**Pd–H plateaus: what happens to the pressure gap if I change the temperature, the misfit or the binding?**

I model hydrogen uptake in a palladium crystal that stays coherent while the dilute α phase and the rich β phase coexist. Absorption then runs at a higher H₂ pressure than desorption. What happens to the ratio of the two pressures if I change one thing at a time:

(1) warm the crystal from 300 K to 350 K,
(2) raise the misfit per hydrogen by 10 %,
(3) double the misfit,
(4) bind each hydrogen more strongly by 20 meV?

The elastic energy goes as misfit squared, so I expect (3) to quadruple the logarithm of the ratio.

**Answer**

Warming narrows the gap, a little more misfit widens it, and stronger binding shifts both plateaus without changing their ratio. Doubling the misfit does not quadruple the logarithm, because the hysteresis runs into a ceiling.

**Where the gap comes from**

Let c be the filled fraction of hydrogen sites, with one site of volume Ω per metal atom. The stress-free linear strain is ηc (Vegard). Both phases have the same isotropic moduli, and interface energy is left out. Stack flat α and β layers, with a fraction z of β, in a crystal free of external load that does not bend. All layers share one in-plane size. Zero net force sets the common strain to ηc̄, where c̄ is the mean composition. Each layer is therefore strained by η(c̄ − c), and the elastic energy per site is

A[z(cβ − c̄)² + (1−z)(cα − c̄)²] = A z(1−z)(cβ − cα)², with A = ΩYη².

Y is the biaxial modulus, Young's modulus over one minus Poisson's ratio. Expanding the squares gives the total energy per site:

F = z g(cβ) + (1−z) g(cα) − A c̄², with g(c) = f(c) + A c².

Here f is the stress-free free energy per site. At fixed c̄ the last term is constant, so the phase compositions follow from the common tangent of g. The chemical potential dF/dc̄ is the tangent's slope minus 2Ac̄. It falls by 2AΔ across the two-phase field, where Δ = cβ − cα.

Under a gas that fixes the chemical potential, a falling branch is unstable. Let the crystal take its lowest-energy state at each c̄. If f′ rises all the way to cα, α survives until f′(cα) on absorption. By the same argument β survives until f′(cβ) on desorption. For ideal H₂ gas, the chemical potential per H atom contains ½kT ln p, so

L = ln(p_abs/p_des) = 4AΔ/kT.

**Signs first**

Take f = kT[c ln c + (1−c) ln(1−c)] + w c(1−c). The common tangent of g then gives cα = 1 − cβ and

artanh(Δ)/Δ = (w − A)/(2kT).

The left side grows with Δ, so raising either T or A shrinks Δ.

(1) Warming lowers both Δ and 1/kT. L falls.

(2) More misfit raises A but lowers Δ. To see which wins, use the symmetry f′(cβ) = −f′(cα), which gives L = 4f′(cα)/kT. A narrower gap moves cα upward, where f′ is still rising. L grows, though more slowly than η².

(3) That growth ends when cα reaches the maximum of f′, where Δ equals s = √(1 − 2kT/w). Beyond this point the uniform crystal itself becomes unstable at the maximum, and L stays at

L_max = 4ws/kT − 8 artanh(s),

which does not contain η.

(4) Stronger binding adds −bc to f. This tilts the tangent but leaves its contact points alone. Both pressures are multiplied by exp(−2b/kT), and L is unchanged.

**Now the sizes**

For Pd, Blaschke's compilation lists C11 = 227.1 GPa, C12 = 176.04 GPa and C44 = 71.73 GPa at room temperature. I use their Voigt average as the model's isotropic moduli, for both phases and both temperatures, which gives Y = 234 GPa. The other parameters are assumed: Ω = 15 Å³, η = 0.04 and w = 110 meV. Then A = 35.0 meV.

- Start, 300 K: Δ = 0.839, L = 4.54, pressure ratio 93.8.
- (1) 350 K: Δ = 0.704, L = 3.27, pressure ratio 26.3.
- (2) Misfit up 10 %: Δ = 0.758, L = 4.97, pressure ratio 144. L rises by 9.4 %, while η² rises by 21 %.
- (3) Misfit doubled: L = L_max = 4.99, pressure ratio 148.
- (4) Binding stronger by 20 meV: both pressures are multiplied by 0.213, and the ratio stays at 93.8.

In the first three lines Δ exceeds s, so 4AΔ/kT applies. The ceiling is reached at η = 0.0450.

In case (3), A = 140 meV makes w − A smaller than 2kT. Then g is convex and there is no coherent two-phase field left. The hysteresis survives because f still has its two wells: the crystal fills and empties uniformly, and L is 1.10 times its starting value instead of four times.

The 300 K curve goes flat at η = 0.0450, well before the doubled misfit, while the η² scaling you expected keeps climbing. Plotted is L against the misfit η, with w = 110 meV, Ω = 15 Å³ and the moduli held fixed. At 350 K the curve lies lower and levels off at a lower ceiling.

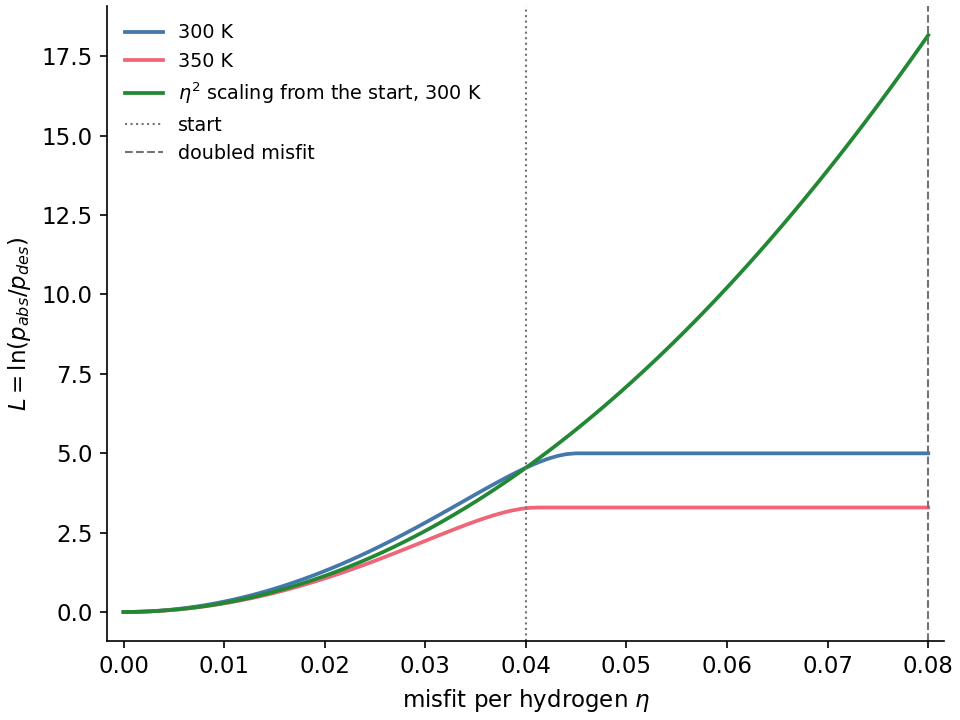

